Dear Clara,

Your Corbino annulus raises two questions: how many carriers count in Hooge's formula, and which Hooge parameter goes with them. Two resistors in series give a first estimate of the number, the limit of many rings gives its value for the continuous annulus, and Matthiessen's rule relates the parameter to that of lattice scattering.

**Premises**

The layer is n-type silicon with uniform electron density $n$, conducting thickness $t$, and equipotential contacts at radii $a<b$. Current $I$ flows radially, with no magnetic field, in the ohmic regime. The mobility $\mu$ is isotropic, and $n$ does not fluctuate. Spectral densities $S$ are one-sided, at frequency $f$, and fluctuations are kept to first order.

Lattice and impurity scattering combine by Matthiessen's rule,

$$\frac1\mu=\frac1{\mu_{\rm latt}}+\frac1{\mu_{\rm imp}} .$$

Only $\mu_{\rm latt}$ fluctuates. For a uniform block of $N$ carriers I take Hooge's relation as a premise,

$$\frac{S_{\mu_{\rm latt}}}{\mu_{\rm latt}^2}=\frac{\alpha_{\rm latt}}{Nf},$$

with independent fluctuations in separate blocks.

**Dilution**

Varying Matthiessen's rule at fixed $\mu_{\rm imp}$ gives $\delta\mu/\mu^2=\delta\mu_{\rm latt}/\mu_{\rm latt}^2$, so

$$\frac{\delta\mu}{\mu}=\frac{\mu}{\mu_{\rm latt}}\,\frac{\delta\mu_{\rm latt}}{\mu_{\rm latt}} .$$

Squaring the factor for the spectrum, we get

$$\frac{S_\mu}{\mu^2}=\frac{\alpha}{Nf},\qquad \alpha=\alpha_{\rm latt}\left(\frac{\mu}{\mu_{\rm latt}}\right)^2 .$$

The resistivity is $\rho=1/(en\mu)$, with $e$ the elementary charge. Hence $\delta\rho/\rho=-\delta\mu/\mu$, and the relative resistivity noise has the same spectrum.

**Two cells**

Cut the annulus at $r=\sqrt{ab}$ and write $L=\ln(b/a)$. Each ring has the resistance $\rho g$, with $g=L/(4\pi t)$, but the volumes differ:

$$V_1=\pi t\,a(b-a),\qquad V_2=\pi t\,b(b-a).$$

Now replace each ring by a uniform slab of the same resistance and volume. Its length $\ell_k$ and cross-section $A_k$ follow from $\ell_k/A_k=g$ and $\ell_kA_k=V_k$. The model keeps the annulus's total resistance and its total carrier number $N=\pi nt(b^2-a^2)$.

The slabs have equal mean resistances, so

$$\frac{\delta R}{R}=\frac12\left(\frac{\delta\rho_1}{\rho}+\frac{\delta\rho_2}{\rho}\right).$$

Independent spectra add. With $N_k=nV_k$,

$$\frac{S_R}{R^2}=\frac{\alpha}{4f}\left(\frac1{N_1}+\frac1{N_2}\right)\equiv\frac{\alpha}{N_{\rm eff}f},$$

and therefore

$$N_{\rm eff}=\frac{4N_1N_2}{N_1+N_2},\qquad \frac{N_{\rm eff}}{N}=\frac{4ab}{(a+b)^2}=\frac1{\cosh^2(L/2)} .$$

The inner slab holds fewer carriers but supplies half the resistance. Its larger relative noise pulls $N_{\rm eff}$ below $N$.

**The general statement**

For an arbitrary ohmic flow with current density $\mathbf J$, the dissipated power gives $I^2R=\int\rho J^2\,dV$. Change $\rho$ by $\delta\rho$ at fixed $I$. Then

$$I^2\delta R=\int\delta\rho\,J^2\,dV+2\int\mathbf E\cdot\delta\mathbf J\,dV .$$

The last integral vanishes: $\mathbf E$ is a gradient, the contacts are equipotentials, and $\delta\mathbf J$ is divergence-free, carries no net current and does not cross the insulating faces.

Hooge's relation for independent small blocks means that $\delta\rho/\rho$ has the cross-spectrum $\alpha\,\delta(\mathbf r-\mathbf r')/(nf)$. With uniform mean $\rho$ this yields

$$\frac{S_R}{R^2}=\frac{\alpha}{nf}\,\frac{\int J^4\,dV}{\left(\int J^2\,dV\right)^2},\qquad N_{\rm eff}=n\,\frac{\left(\int J^2\,dV\right)^2}{\int J^4\,dV}.$$

By the Cauchy–Schwarz inequality, $N_{\rm eff}\le N$, with equality for uniform $J^2$.

Put the two slabs into this formula. There $J=I/A_k$, so

$$\int J^2\,dV=2gI^2,\qquad \int J^4\,dV=g^2I^4\left(\frac1{V_1}+\frac1{V_2}\right).$$

The ratio is $\frac14(1/V_1+1/V_2)$, which is the two-resistor result. The small model therefore satisfies the general law identically.

**From two cells to your annulus**

Cut instead into $M$ rings at $r_k=a\,e^{kL/M}$. They have equal resistances, and their volumes form a geometric series. The slab construction gives $N_{\rm eff}=nM^2/\sum_k V_k^{-1}$, and summing the series gives

$$\frac{N_{\rm eff}}{N}=\frac{M^2\sinh^2(L/M)}{\sinh^2L} .$$

Setting $M=2$ recovers the previous formula. As $M\to\infty$,

$$\frac{N_{\rm eff}}{N}\to\left(\frac{L}{\sinh L}\right)^2,\qquad N_{\rm eff}\to\frac{4\pi nt\,a^2b^2\ln^2(b/a)}{b^2-a^2}.$$

The general integral with $J=I/(2\pi rt)$ gives the same expression. Since $\sinh x/x$ increases with $x>0$, the finite-$M$ value falls towards this limit as cells are added.

**Numbers**

Take $a$ = 500 nm, $b$ = 2500 nm, $t$ = 200 nm, $n$ = 10¹⁷ cm⁻³ and $f$ = 10 Hz. For the model layer I assume $\mu_{\rm latt}$ = 1400 cm²/(V s), $\mu_{\rm imp}$ = 2100 cm²/(V s) and $\alpha_{\rm latt}$ = 10⁻⁴. The results below are the model's.

Matthiessen's rule gives $\mu$ = 840 cm²/(V s). The dilution factor is 0.360, so $\alpha$ = 3.60 × 10⁻⁵. The annulus contains $N$ = 3.77 × 10⁵ electrons.

| Cells $M$ | $N_{\rm eff}/N$ | $N_{\rm eff}$ | $S_R/R^2$ (Hz⁻¹) |
|---|---|---|---|
| 1 | 1 | 3.77 × 10⁵ | 9.55 × 10⁻¹² |
| 2 | 0.556 | 2.09 × 10⁵ | 1.72 × 10⁻¹¹ |
| 4 | 0.475 | 1.79 × 10⁵ | 2.01 × 10⁻¹¹ |
| $\infty$ | 0.450 | 1.70 × 10⁵ | 2.12 × 10⁻¹¹ |

The two-cell $N_{\rm eff}$ exceeds the continuum value by the factor $[2\sinh(L/2)/L]^2$ = 1.24.

How well does the two-cell estimate serve at other radius ratios? The plot shows $N_{\rm eff}/N$ against $b/a$ for two cells, four cells and the continuous annulus, with uniform $n$ and $t$; the vertical line marks your ratio, $b/a$ = 5. All three curves approach 1 for a narrow ring, and as the ratio grows they fall and the two-cell estimate exceeds the continuum value by an increasing factor, while four cells stay much closer to it.

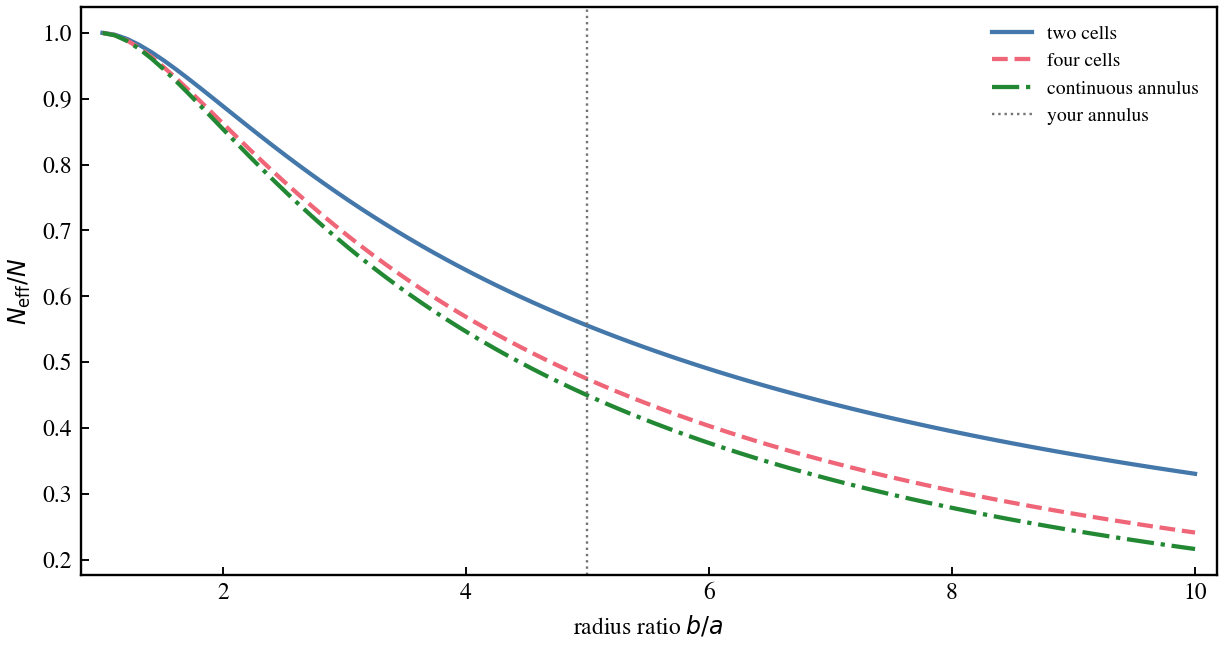

**Reading your data**

For the continuous annulus, extract the lattice parameter from

$$\alpha_{\rm latt}=\frac{fS_R}{R^2}\,N_{\rm eff}\left(\frac{\mu_{\rm latt}}{\mu}\right)^2 .$$

If you used the total number $N$ and left out the dilution, you would obtain

$$\alpha_{\rm app}=\alpha_{\rm latt}\left(\frac{\mu}{\mu_{\rm latt}}\right)^2\left(\frac{\sinh L}{L}\right)^2 .$$

Impurity scattering lowers this apparent value, and current crowding raises it. Here $\alpha_{\rm app}$ = 8.01 × 10⁻⁵, below the assumed $\alpha_{\rm latt}$. The two effects cancel when $\mu/\mu_{\rm latt}=L/\sinh L$, which is 0.671 for your radii. An apparent value equal to $\alpha_{\rm latt}$ therefore does not show that either correction is absent.

**The same law at a point contact**

Let two half-spaces of the same material be joined in series, with the flow in each starting from an equipotential hemisphere of radius $a_c$ and running to infinity. Now $J=I/(2\pi r^2)$ on each side, and the two sides together give

$$\int J^2\,dV=\frac{I^2}{\pi a_c},\qquad \int J^4\,dV=\frac{I^4}{20\pi^3a_c^5},$$

$$\frac{S_R}{R^2}=\frac{\alpha}{20\pi n a_c^3 f}.$$

The effective number is $20\pi na_c^3$. It stays finite although the half-spaces contain infinitely many carriers. In both geometries the weight $J^4$ selects the carriers that count: those where the current is crowded.